You want the static polarizability along the axis of a row of twelve aligned LiH molecules. The method is equation-of-motion coupled cluster with singles and doubles (EOM-CCSD), with the Li 1s core frozen. In this model the molecules don't interact, so the exact answer per molecule is the one-molecule value $\alpha_{zz}$. EOM falls short of it: each pair of molecules adds a spurious negative term $\delta\alpha$ to the total.

**Task.** From the lines in panel (b), order the three basis sets by $|\delta\alpha|$. Then choose one that keeps the EOM deficit of your row below 1 %, and find the longest row it allows.

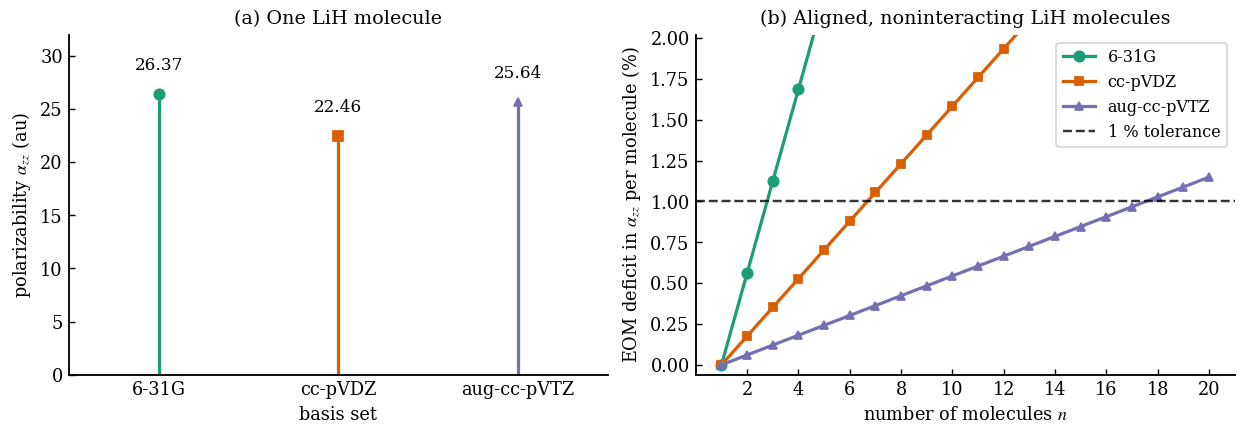

**Line of reasoning**

1. *Why the lines are straight.* A row of $n$ molecules has $n(n-1)/2$ pairs, so each molecule carries $(n-1)/2$ pair terms. The relative deficit is
$$\frac{(n-1)\,|\delta\alpha|}{2\,\alpha_{zz}}.$$
All three lines start from zero at $n=1$: one molecule has only two correlated electrons, and singles and doubles describe them completely. The points for long rows come from this pair count, not from separate calculations.

2. *From slope to order.* The slope measures $|\delta\alpha|/\alpha_{zz}$. The heights in panel (a) differ by less than a fifth, while neighbouring slopes in (b) differ by about a factor of three. The order of steepness is therefore the order of $|\delta\alpha|$.

3. *A size for the pair term.* The orange square at $n=11$ lies near 1.76 %, ten steps from the start, which gives 0.176 % per added molecule. Hence $|\delta\alpha|\approx 2\times0.00176\times22.46\approx0.08$ au. The same step for the other two lines shows that the extremes differ by about a factor of ten.

4. *The choice.* Go up from $n=12$ and see which markers lie below the dashed line. Only one basis qualifies, and its last marker under the line gives the longest row. For a tolerance of 0.5 %, halve $n-1$, not $n$, because the error counts partners.

5. *What the tolerance covers.* The deficit compares each basis with its own one-molecule value. A row of six in cc-pVDZ passes the 1 % test, yet panel (a) puts that basis 12 % below aug-cc-pVTZ for a single molecule. Conversely, 6-31G comes within 3 % of aug-cc-pVTZ in (a) and has the steepest line in (b). A basis has to be checked in both panels.

6. *A setting that removes the limit.* EOM confines the response of the whole row to single and double excitations, so it loses some simultaneous responses of two molecules. Linear-response CCSD keeps these products and is exactly additive here. Its line in (b) would lie flat at zero in every basis, leaving panel (a) alone to guide the choice. For rows beyond your limit, change the method.